\section{Schmid factors of textured fcc films under equibiaxial stress}

A silver film lies on an MgO substrate with its (001) planes parallel to the surface. The substrate holds it under the same normal stress $s$ in every in-plane direction. Dislocation glide responds to the shear stress on a slip plane along a slip direction, so a film stress has to be converted into a resolved shear stress. For a slip plane whose normal makes the angle $\phi$ with the film normal, and a slip direction at the angle $\lambda$ from the film normal, the result is
\begin{equation}
|\tau| = f\,|s|, \qquad f = |\cos\phi\cos\lambda| .
\label{eq:result}
\end{equation}
The largest factors on the slip systems $\{111\}\langle 110\rangle$ are
\begin{equation}
f_{001}=\frac{1}{\sqrt6}=0.408, \qquad
f_{111}=\frac{\sqrt6}{9}=0.272
\label{eq:values}
\end{equation}
for films with (001) and (111) planes parallel to the surface. Two derivations follow. The first projects the stress tensor and lists all slip systems. The second balances forces on a block of film and reads the angles from regular solids.

\subsection{Conventions}

Tension is positive. The unit vectors $\mathbf n$, $\mathbf m$ and $\mathbf b$ are the film normal, the slip-plane normal and the slip direction. The slip direction lies in the slip plane:
\begin{equation}
\mathbf m\cdot\mathbf b=0,\qquad
\cos\phi=\mathbf m\cdot\mathbf n,\qquad
\cos\lambda=\mathbf b\cdot\mathbf n .
\end{equation}
The shear stress $\tau$ is positive when it drives the material on the side to which $\mathbf m$ points along $+\mathbf b$, relative to the other side. Reversing $\mathbf b$ reverses the sign of $\tau$, so the factor $f$ is defined as a magnitude.

The fcc slip systems considered here consist of four $\{111\}$ planes with three $\langle110\rangle$ directions in each, twelve systems in all. Opposite normals count as one plane and opposite directions as one direction.

\subsection{Route 1: projecting the stress tensor}

\paragraph{Step 1: the stress tensor.}
A plane parallel to the film surface carries no traction. A plane perpendicular to the surface carries the normal stress $s$ and no shear. The tensor with these properties is
\begin{equation}
\boldsymbol\sigma=s\left(\mathbf I-\mathbf n\mathbf n^{T}\right),
\label{eq:tensor}
\end{equation}
because it gives $\boldsymbol\sigma\mathbf n=0$ and $\boldsymbol\sigma\mathbf e=s\,\mathbf e$ for every in-plane unit vector $\mathbf e$.

\paragraph{Step 2: the resolved shear stress.}
By Cauchy's relation the traction on the slip plane is
\begin{equation}
\boldsymbol\sigma\mathbf m=s\left(\mathbf m-\cos\phi\,\mathbf n\right).
\end{equation}
Its component along the slip direction is
\begin{equation}
\tau=\mathbf b\cdot\boldsymbol\sigma\mathbf m
=s\left(\mathbf b\cdot\mathbf m-\cos\phi\cos\lambda\right)
=-s\cos\phi\cos\lambda .
\label{eq:tau}
\end{equation}
The magnitude is Eq.~\eqref{eq:result}.

The minus sign has a direct meaning. Equation~\eqref{eq:tensor} is the sum of a hydrostatic tension $s$, which produces no shear on any plane, and a uniaxial stress $-s$ along the film normal. As far as slip is concerned, a film in equibiaxial tension is a crystal compressed along its normal. A small shear $\gamma$ on the system produces the normal strain $\gamma\cos\phi\cos\lambda$ along $\mathbf n$. When $s>0$ and the slip follows the stress, so that $\tau\gamma>0$, Eq.~\eqref{eq:tau} makes this strain negative: the film becomes thinner.

\paragraph{Step 3: all twelve systems.}
Let $m_i$ and $b_i$ be the integer indices of the slip plane and slip direction. The corresponding vectors have lengths $\sqrt3$ and $\sqrt2$. For the (001) film,
\begin{equation}
f=\frac{|m_3|}{\sqrt3}\,\frac{|b_3|}{\sqrt2}
=\frac{|m_3b_3|}{\sqrt6}.
\end{equation}
For the (111) film, whose normal is $[111]/\sqrt3$,
\begin{equation}
f=\frac{|m_1+m_2+m_3|}{3}\,
\frac{|b_1+b_2+b_3|}{\sqrt6}.
\end{equation}
Inserting the indices gives the following table. The factors stand in the order of the directions.

\begin{center}
\begin{tabular}{llll}
\hline
Plane & Directions & $f$, (001) film & $f$, (111) film\\
\hline
$(111)$ & $[01\bar1],[10\bar1],[1\bar10]$ &
$\frac1{\sqrt6},\frac1{\sqrt6},0$ & $0,0,0$\\
$(\bar111)$ & $[01\bar1],[101],[110]$ &
$\frac1{\sqrt6},\frac1{\sqrt6},0$ & $0,\frac{\sqrt6}9,\frac{\sqrt6}9$\\
$(1\bar11)$ & $[011],[10\bar1],[110]$ &
$\frac1{\sqrt6},\frac1{\sqrt6},0$ & $\frac{\sqrt6}9,0,\frac{\sqrt6}9$\\
$(11\bar1)$ & $[011],[101],[1\bar10]$ &
$\frac1{\sqrt6},\frac1{\sqrt6},0$ & $\frac{\sqrt6}9,\frac{\sqrt6}9,0$\\
\hline
\end{tabular}
\end{center}

The (001) film has eight equally stressed systems and four unstressed ones. The (111) film has six equally stressed systems and six unstressed ones. The nonzero entries are the factors in Eq.~\eqref{eq:values}, which completes the first derivation.

\subsection{Route 2: virtual work and regular solids}

This route starts from the force carried by the film and uses neither the stress tensor nor a list of crystal indices.

\paragraph{Step 1: choose a block of film.}
Let the film have thickness $h$. An inclined slip plane meets the surface along a straight line, its trace. The acute angle between the slip plane and the surface is $\phi$, which is also the acute angle between their normals. Take a strip of length $L$ along the trace. Cut it on one side by the slip plane and, farther away, by a vertical face parallel to the trace. Choose the side of the slip plane for which moving down the slope also moves the block away from the cut.

The vertical face has area $hL$. Its outward unit normal $\mathbf e$ lies in the film plane and is perpendicular to the trace. The rest of the film pulls on this face with the force $shL\,\mathbf e$. The slip plane crosses the full thickness, so its area within the strip is
\begin{equation}
A=\frac{hL}{\sin\phi}.
\end{equation}

\paragraph{Step 2: move the block virtually.}
Give the block a rigid virtual displacement $\delta$ along the slip direction $\mathbf b$. Let $\psi$ be the angle between $\mathbf b$ and the line of steepest descent in the slip plane. The component of $\mathbf b$ along that line is $\cos\psi$, and the horizontal part of this component is
\begin{equation}
\mathbf b\cdot\mathbf e=\cos\phi\cos\psi .
\end{equation}
The other component of $\mathbf b$ runs along the trace and is perpendicular to $\mathbf e$.

The forces on the block do the following work:
\begin{itemize}
\item The vertical face contributes $shL\,\delta\cos\phi\cos\psi$.
\item The slip plane contributes $-\tau A\,\delta$, since, with $\mathbf m$ pointing into the block, its shear traction on the block has the component $-\tau$ along $\mathbf b$. Its normal traction does no work because the displacement lies in the plane.
\item The two end faces of the strip have equal areas and opposite tractions, so their contributions cancel.
\item The top surface and the interface carry no traction and contribute nothing.
\end{itemize}
The block is in equilibrium, so the total virtual work vanishes:
\begin{equation}
shL\,\delta\cos\phi\cos\psi-
\tau\frac{hL}{\sin\phi}\,\delta=0 .
\end{equation}
Dividing by $hL\delta$ and solving for the shear stress gives
\begin{equation}
\tau=s\sin\phi\cos\phi\cos\psi .
\label{eq:work}
\end{equation}
The vertical component of $\mathbf b$ has magnitude $\sin\phi|\cos\psi|$, which is $|\cos\lambda|$. Equation~\eqref{eq:work} therefore has the magnitude stated in Eq.~\eqref{eq:result}. A slip plane parallel to the surface has no trace, but it carries no traction and its factor is zero.

\paragraph{Step 3: the (001) film.}
Join the centres of adjacent faces of the cubic cell. The result is a regular octahedron. Its faces are $\{111\}$ planes and its edges are $\langle110\rangle$ directions. The square midsection is parallel to (001), so the upper half is a square pyramid standing on the film plane. Its four sides represent the four slip planes.

Let the edge length be $a$. Each side is an equilateral triangle of altitude $\sqrt3a/2$. The horizontal distance from the centre of the base to the middle of a base edge is $a/2$. Hence
\begin{equation}
\cos\phi=\frac{a/2}{\sqrt3a/2}=\frac1{\sqrt3},
\qquad \sin\phi=\sqrt{\frac23}.
\end{equation}
The base edge of the triangle is parallel to the trace and has $\psi=\pi/2$. The other two edges make the angle $\pi/6$ with the altitude, which is the steepest line. These three edges are the three slip directions of the plane. The largest factor is
\begin{equation}
f_{001}=\sqrt{\frac23}\,\frac1{\sqrt3}\,
\frac{\sqrt3}{2}=\frac1{\sqrt6}.
\end{equation}

\paragraph{Step 4: the (111) film.}
Join four corners of the cubic cell, no two of them on a common cube edge. They form a regular tetrahedron whose faces are the four $\{111\}$ planes and whose edges are $\langle110\rangle$ directions. Place one face on the film plane. The other three faces are the inclined slip planes.

The altitude of each inclined triangle is again $\sqrt3a/2$. The apex stands above the centre of the base triangle, whose distance from each base edge is $a/(2\sqrt3)$. Therefore
\begin{equation}
\cos\phi=\frac{a/(2\sqrt3)}{\sqrt3a/2}=\frac13,
\qquad \sin\phi=\frac{2\sqrt2}{3}.
\end{equation}
The edges again have $\psi=\pi/2$ or $\pi/6$, and
\begin{equation}
f_{111}=\frac{2\sqrt2}{3}\,\frac13\,
\frac{\sqrt3}{2}=\frac{\sqrt6}{9}.
\end{equation}
Both factors agree with Route 1. The solids also explain the counts: two stressed directions on each of four inclined planes in the (001) film, and two on each of three inclined planes in the (111) film.

The factor $f$ is largest for a slip plane inclined at 45$^\circ$, and the inclined planes of the (111) film, at 70.5$^\circ$, lie farther from this maximum than those of the (001) film, at 54.7$^\circ$. The curve shows $f=\sin\phi\cos\phi\cos\psi$ against $\phi$, with $\psi$ held at $\pi/6$, the value for the stressed directions in both films.

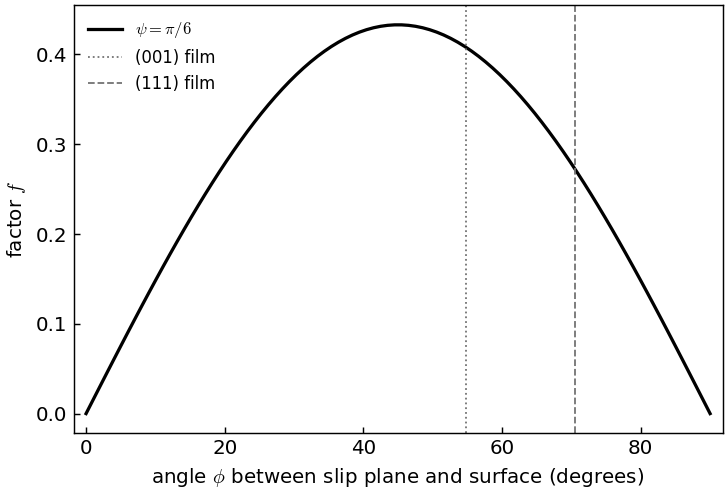

\subsection{What each route assumes}

Both routes take equal in-plane normal stresses, zero traction on planes parallel to the surface, and slip on $\{111\}\langle110\rangle$. Both use the angles of the unstrained cubic lattice, which is the small-strain premise. Neither uses an elastic constant or a yield criterion.

Route 1 assumes that the stress at a point has the form of Eq.~\eqref{eq:tensor}. It is a local statement: if $s$ varies from point to point while the form is retained, Eq.~\eqref{eq:tau} applies with the local $s$.

Route 2 assumes static equilibrium of a finite block, a film of uniform thickness and a uniform stress. Uniformity lets one value of $\tau$ represent the whole cut and makes the end-face contributions cancel. The construction requires an inclined slip plane, so the parallel plane is treated separately. The displacement is virtual, and no actual slip into the substrate is implied.

\subsection{Worked example: equal stress or equal strain?}

The ratio of the two factors is
\begin{equation}
\frac{f_{001}}{f_{111}}=\frac32 .
\end{equation}
At equal film stress, the (001) film thus has the larger resolved shear stress. A substrate can instead impose equal elastic strain, and the elastic anisotropy then enters.

Let $\varepsilon$ be the equibiaxial elastic strain. For the (001) film, the cubic axes coincide with the film axes. Zero normal stress gives the normal strain
\begin{equation}
\varepsilon_n=-\frac{2C_{12}}{C_{11}}\varepsilon .
\end{equation}
Substitution into $s=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_n$ gives
\begin{equation}
s=M_{001}\varepsilon,\qquad
M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\end{equation}

For the (111) film, write the strain tensor as $\varepsilon\mathbf I+q\,\mathbf n\mathbf n^T$, where $q=\varepsilon_n-\varepsilon$. Each diagonal component of $\mathbf n\mathbf n^T$ in the cubic axes is $1/3$. With $B=C_{11}+2C_{12}$, Hooke's law for a cubic crystal gives
\begin{equation}
\boldsymbol\sigma=
\left[B\left(\varepsilon+\frac q3\right)
-\frac23C_{44}q\right]\mathbf I
+2C_{44}q\,\mathbf n\mathbf n^T .
\end{equation}
Zero normal stress requires the bracket to equal $-2C_{44}q$. This condition yields
\begin{equation}
q=-\frac{3B\varepsilon}{B+4C_{44}} .
\end{equation}
The bracket is also the in-plane stress, so
\begin{equation}
s=M_{111}\varepsilon,\qquad
M_{111}=\frac{6C_{44}B}{B+4C_{44}} .
\end{equation}

The compiled room-temperature values for bulk silver are $C_{11}=123.99$ GPa, $C_{12}=93.67$ GPa and $C_{44}=46.12$ GPa (Blaschke). The model films are given these bulk constants, an assumed elastic strain of 0.1\,\% and an assumed critical resolved shear stress $\tau_c=50$ MPa. Slip is taken to start when the largest $|\tau|$ reaches $\tau_c$. The threshold film stress is then $\tau_c/f$, and the threshold strain is $\tau_c/(fM)$.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & (001) film & (111) film\\
\hline
Biaxial modulus $M$ (GPa) & 76.1 & 174\\
Film stress at the assumed strain (MPa) & 76.1 & 174\\
Largest resolved shear stress (MPa) & 31.1 & 47.3\\
Threshold film stress (MPa) & 122 & 184\\
Threshold strain (\%) & 0.161 & 0.106\\
\hline
\end{tabular}
\end{center}

The order reverses. The (001) film needs less stress to start slip, but it needs more strain. At equal strain, the shear stress is proportional to $fM$, so the (111) film is sheared more when
\begin{equation}
\frac{M_{111}}{M_{001}}>\frac32 .
\end{equation}
For the silver constants used here this ratio is 2.28, so the condition is met. A comparison of textures must therefore state whether stress or strain is held equal.

\subsection{Exercises}

\paragraph{1. A third texture.}
Find the largest factor for a film with (011) planes parallel to its surface.

\emph{Solution.} The film normal is $[011]/\sqrt2$. Thus
\begin{equation}
f=\frac{|m_2+m_3|}{\sqrt6}\,\frac{|b_2+b_3|}{2}.
\end{equation}
For the planes $(111)$ and $(\bar111)$ the first factor is $2/\sqrt6$. Two directions in each plane have the second factor $1/2$. The other two planes have the first factor zero. The largest value is $1/\sqrt6=0.408$, reached on four systems.

\paragraph{2. Slip that relieves the strain.}
In the (001) film, all eight stressed systems slip by the same small shear $\gamma$, each in the direction driven by tension. Find the shear needed to remove an elastic strain $\varepsilon$ while the substrate keeps the total in-plane strain fixed.

\emph{Solution.} The set of systems is unchanged by a quarter turn about the film normal, so the plastic strains along the two in-plane cube axes are equal. Call them $\varepsilon_p$. The work per unit volume done by the film stress equals the work done on the slip systems:
\begin{equation}
2s\varepsilon_p=8\left(\frac{s}{\sqrt6}\right)\gamma,
\qquad \varepsilon_p=\frac{4\gamma}{\sqrt6}.
\end{equation}
Removing the elastic strain at fixed total strain requires $\varepsilon_p=\varepsilon$, hence $\gamma=\sqrt6\,\varepsilon/4$. For the assumed strain of the worked example, the shear on each system is 0.0612\,\%.